Appendix A. Standing-wave limit on the electrode radius of a capacitive reactor

A.1 Model and dispersion relation

Two perfectly conducting circular electrodes of radius R lie at z = ±l and are fed axisymmetrically at the rim at angular frequency ω. A uniform plasma of electron density n fills |z| < d. It is separated from each electrode by an electron-free sheath of fixed, uniform thickness s = l − d and relative permittivity 1. The response is linear, fields vary as exp(iωt), and SI units are used. The ions are immobile. The electrons are cold, unmagnetized and, until Section A.7, collisionless. The plasma then has relative permittivity −η, where

η = ω_p²/ω² − 1,   ω_p² = ne²/(ε₀mₑ).

The vacuum wavenumber is k₀ = ω/c and the skin depth is δ = c/ω_p. We assume η > 1, s < d and k₀s < π/2.

The field at all r ≤ R is taken to be a single transverse magnetic mode, regular on the axis, with H_φ = h(z)J₁(kr) and h even in z. In a layer of relative permittivity ε, Ampère's law gives

E_z = k h(z)J₀(kr)/(iωε₀ε),   E_r = −h′(z)J₁(kr)/(iωε₀ε),

and Faraday's law then requires h″ = (k² − εk₀²)h. Integrating E_z across the gap, or across one sheath, gives a voltage amplitude

V(r) = V₀J₀(kr).   (1)

The plasma-loaded wavelength is λ = 2π/k.

Since E_r vanishes on the electrodes, h is proportional to cosh[q(l − |z|)] in the sheaths and to cosh(pz) in the plasma, with q² = k² − k₀² and p² = q² + 1/δ². Continuity of H_φ and E_r at z = d gives

ηq tanh(qs) = p tanh(pd).   (2)

There is no root with 0 < k < k₀, because the two sides then have opposite signs. For real q, let F be the right side divided by the left. The function u tanh u has the logarithmic slope Λ(u) = 1 + u/(sinh u cosh u), which falls from two to one as u grows. Since pd > qs,

∂ln F/∂ln q = (q/p)²Λ(pd) − Λ(qs) < 0.

F thus falls from infinity to 1/η, and Eq. (2) has one positive root q, for which k > k₀. At fixed q,

∂ln F/∂ln n = Λ(pd)/(2p²δ²) − (1 + η)/η < 0,

while F rises with ω and falls with s at fixed l. Hence k decreases with density, increases with frequency and decreases as the sheaths thicken.

A.2 Dimensional analysis

By Eq. (1), the fractional loss of V² from centre to edge is G(kR), where G(x) = 1 − J₀²(x). G rises monotonically from 0 to 1 between x = 0 and the first zero of J₀, j = 2.405. Keeping the loss at or below a fraction f over the whole electrode, with 0 < f < 1, therefore means

R ≤ R_max = x_f/k,   G(x_f) = f,   0 < x_f < j.   (3)

The problem contains five lengths, R, s, d, 1/k₀ and δ, and so four independent ratios. We choose k₀R and

a = s/d,   b = d/δ,   μ = (d/s)(ω/ω_p)².

Here a measures the sheath thickness, b the magnetic screening by the plasma, and μ the electron inertia.

Define y by k² = k₀²(1 + y/a), and let T(u) = (tanh u)/u. Then q²δ² = μy and η = (1 − aμ)/(aμ), and Eq. (2) becomes

y(1 − aμ) T(ab√(μy)) = (1 + μy) T(b√(1 + μy)).   (4)

The largest radius is

R_max = R_vac/√(1 + y/a),   R_vac = x_f c/ω.   (5)

The tolerance and the discharge enter as separate factors, x_f and y(a, b, μ). Since y > 0, the empty-gap value R_vac is an upper bound on R_max. Equations (4) and (5) also give a similarity law: multiplying s and d by κ, dividing ω by κ and dividing n by κ² leaves a, b and μ unchanged and multiplies R_max by κ.

A.3 Small and large tolerance

The power series of J₀ gives

G(x) = x²/2 − (3/2)(x/2)⁴ + O(x⁶).

Inverting it yields x_f² = 2f(1 + 3f/8 + …), so that

R_max = (√(2f)/k)√[1 + 3f/8 + O(f²)].   (6)

The leading term is also a bound. For x > 0, the inequalities |J₀| < 1 and |J₁| ≤ x/2 give G′/2 = J₀J₁ < x/2, and hence G < x²/2. The condition

R < √(2f)/k = λ√(2f)/(2π)   (7)

is therefore sufficient at any f, and it approaches the necessary condition as f → 0. For f = 0.1 it reads R < 0.071 λ. The root of Eq. (3) is x_f = 0.456, or R_max = 0.0726 λ, which is 2.0% larger. At f = 1/2 the excess has grown to 13%. In the small-f regime, doubling the radius at fixed k quadruples the loss.

In the opposite limit, f → 1, linearizing J₀ about its first zero gives

x_f = j − √(1 − f)/J₁(j) + O(1 − f).

The radius saturates at 0.383 λ, where the voltage node reaches the rim.

A.4 Sheath thickness and the density plateau

For μ → 0 and b → 0, Eq. (4) reduces to y = 1. The wavenumber and radius become

k₁ = k₀√(l/s),   R₁ = R_vac√(s/l).   (8)

In this limit the magnetic field fills the whole gap while the electric field is confined to the sheaths, and the density drops out. For small f,

R₁ ≈ (c/ω)√(2f)√(s/l).

The reduction to y = 1 holds for any a, so Eq. (8) can be followed beyond s = d. Thin sheaths, a ≪ 1, give R₁ = R_vac√a (1 − a/2 + …). Thick sheaths, a ≫ 1, give R₁ = R_vac[1 − 1/(2a) + …]. The leading terms cross at a = 1.

To find the corrections to Eq. (8), insert T(u) = 1 − u²/3 + … into Eq. (4) and treat μ and b² as small quantities of first order. The factor T on the left differs from 1 at second order, and the remaining terms give y = 1 + (1 + a)μ − b²/3. Thus, to first order,

k²/k₁² = 1 + μ − b²/[3(1 + a)],

R_max/R₁ = 1 − μ/2 + b²/[6(1 + a)].   (9)

Inertia reduces the allowed radius and screening increases it. Since μ ∝ 1/n and b² ∝ n, each correction defines a density. With n_c = ε₀mₑω²/e², these are

n_s = n_c l/s,   n_δ = ε₀mₑc²/(e²d²),

for which (1 + a)μ = n_s/n and b² = n/n_δ. Equation (9) becomes

R_max/R₁ = 1 + (d/l)[n/(6n_δ) − n_s/(2n)].

R_max therefore has a plateau for n_s ≪ n ≪ n_δ. The ratio of its end points is n_δ/n_s = 1/(k₁d)², so the plateau requires k₁d ≪ 1 and narrows as 1/ω². The two corrections cancel at

n_× = √(3n_s n_δ).   (10)

A.5 High density: screening

For μ → 0 at fixed b, Eq. (4) gives y = T(b), and so

R_max = R_vac/√[1 + (δ/s) tanh(d/δ)].   (11)

For b ≪ 1 this reproduces the screening term of Eq. (9). For b ≫ 1, the expansion tanh b = 1 − 2exp(−2b) + … gives

R_max = R_vac√[s/(s + δ)] × [1 + (δ/(s + δ)) exp(−2b) + …].

The skin depth has replaced d in Eq. (8), and the gap drops out of the leading term. The crossover is at b = 1, that is, at n = n_δ.

For s ≪ δ ≪ d the radius is R_vac√(s/δ), which grows as the fourth root of the density. A further crossover occurs at δ = s, or n = n_δ/a². Beyond it, R_max = R_vac[1 − (δ/s)/2 + …] approaches the empty-gap bound.

A.6 Low density or high frequency: series resonance

For b → 0 at fixed μ < 1/(1 + a), both factors T in Eq. (4) tend to 1, and y = 1/[1 − (1 + a)μ]. Then

R_max = R₁√[(1 − ω²/ω_s²)/(1 − ω²/ω_p²)],   ω_s = ω_p√(s/l).   (12)

At ω = ω_s, equivalently n = n_s, we have s = d/η: the inductive reactance of the plasma cancels the capacitive reactance of the sheaths. At fixed density and geometry, R_max therefore scales as 1/ω for ω ≪ ω_s and falls faster as ω approaches this series resonance.

Equation (12) vanishes at resonance, so the next terms of T must be kept there. At n = n_s we have 1 − aμ = μ and b = k₁d. With Y = μy = q²δ², Eq. (4) reads

Y T(ab√Y) = (1 + Y) T(b√(1 + Y)).

For 1 ≪ Y ≪ 1/b², expanding both sides gives b²Y²(1 − a²)/3 = 1. This solution lies in the stated range when b is small. Since k ≈ q and k₁ = 1/δ, the leading result is

R_max/R₁ = [(1 − a²)/3]^(1/4) √(k₁d).   (13)

Below n_s, once qδ ≫ 1 and qd ≫ 1, Eq. (2) becomes

η tanh(qs) = 1 + 1/(2q²δ²) − 2exp(−2qd) + …,

If both correction terms on the right are also small compared with η − 1, then to leading order

R_max = x_f s/artanh(1/η).   (14)

In this range the speed of light has dropped out, and the sheath thickness sets the scale. Since F exceeds 1/η at every finite q, the root of Eq. (2) diverges as η → 1. The radius therefore tends to zero as n falls to 2n_c.

A.7 Collisions and several frequencies

A constant electron momentum-transfer frequency ν replaces ω_p² by ω_p²/(1 − iγ), where γ = ν/ω. In Eq. (4), μ becomes μ(1 − iγ) and b² becomes b²/(1 − iγ). The wavenumber is now complex, and

|J₀(kr)|² = 1 − Re(k²)r²/2 + O(r⁴),

so that, provided Re k² > 0, R_max ≈ √(2f/Re k²) for small f. To first order in the two complex parameters, both assumed small in modulus, Eq. (9) gives

Re k²/k₁² = 1 + μ − b²/[3(1 + a)(1 + γ²)].

At this order collisions leave the inertial term unchanged. They multiply the screening term by 1 − γ² + … for γ ≪ 1 and by about 1/γ² for γ ≫ 1, with the crossover at ν = ω.

Now let the collisionless discharge carry several distinct frequencies ωᵢ with wavenumbers kᵢ. Cross terms vanish in the time average of the squared voltage. If wᵢ is the share of each frequency in that average on the axis, the loss is ΣwᵢG(kᵢR). The bound G < x²/2 then makes Eq. (7) sufficient with k² replaced by Σwᵢkᵢ². On the plateau kᵢ ∝ ωᵢ. A third harmonic of share w then divides the sufficient radius by √(1 + 8w), and for small loss it contributes as much as the fundamental at w = 1/10.

A.8 A 300 mm reactor at 60 MHz

Let the electrode radius equal the wafer radius, 150 mm, and let f = 0.1. The vacuum wavelength is 5.00 m, and R_vac = 363 mm. For a collisionless model discharge we assume an electrode gap of 30 mm, sheaths of s = 1 mm and a density n = 5.0 × 10¹⁶ m⁻³. The results that follow belong to this model.

The dimensionless parameters are a = 0.0714, b = 0.589 and μ = 0.0125. The plateau formula (8) gives R₁ = 93.6 mm, and the corrections of Eq. (9) raise this to 98.1 mm. Solving Eq. (4) numerically gives λ = 1.35 m and

R_max = 97.9 mm.

The sufficient radius of Eq. (7) is 96.0 mm. The wafer is larger than R_max, and the loss of V² at its edge is 22.3%.

The crossover densities are:

End of the mode, 2n_c: 8.93 × 10¹³ m⁻³
Series resonance, n_s: 6.70 × 10¹⁴ m⁻³
Cancellation of the corrections, n_×: 1.70 × 10¹⁶ m⁻³
Onset of screening, n_δ: 1.44 × 10¹⁷ m⁻³
Skin depth equal to sheath thickness, n_δ/a²: 2.82 × 10¹⁹ m⁻³

For a set of assumed densities at the same s and l, Eqs. (2) and (3) give:

n (m⁻³) | μ | b | R_max (mm) | R_max/R₁
3.0 × 10¹⁴ | 2.08 | 0.0456 | 2.62 | 0.0280
1.0 × 10¹⁵ | 0.625 | 0.0833 | 55.6 | 0.593
1.0 × 10¹⁶ | 0.0625 | 0.263 | 91.7 | 0.980
1.0 × 10¹⁷ | 0.00625 | 0.833 | 102 | 1.09
1.0 × 10¹⁸ | 6.25 × 10⁻⁴ | 2.63 | 145 | 1.55

The limiting forms give 2.58 mm for the first row by Eq. (14), 55.0 mm for the second by Eq. (12), and 145 mm for the last by Eq. (11). At n = n_s, Eq. (13) gives 18.6 mm, against 18.7 mm from Eq. (2).

The plateau appears as a shoulder near R₁ = 93.6 mm when R_max is plotted against density at 60 MHz, with f = 0.1, s = 1 mm and a gap of 30 mm. To its left the full result falls with the inertial form, Eq. (12), until that form vanishes at n_s = 6.70 × 10¹⁴ m⁻³ (it is drawn as zero at lower densities). To its right the full result rises with the screening form, Eq. (11), and reaches the wafer radius only at n = 1.19 × 10¹⁸ m⁻³.

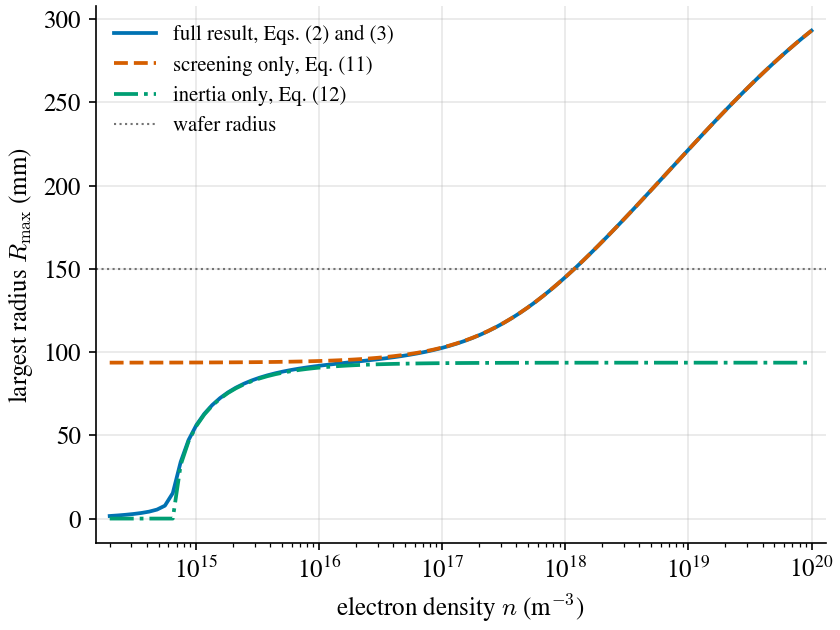

Meeting the tolerance over the whole wafer requires k ≤ 3.04 m⁻¹. At fixed gap, k is monotonic in frequency, sheath thickness and density, so changing one of these at a time from the model discharge gives three thresholds. The frequency must be lowered to 39.3 MHz, or the sheaths thickened to 2.39 mm, or the density raised to 1.19 × 10¹⁸ m⁻³. Above 145 MHz, R_vac itself is smaller than the wafer radius, and no density or sheath thickness within the collisionless model meets the tolerance.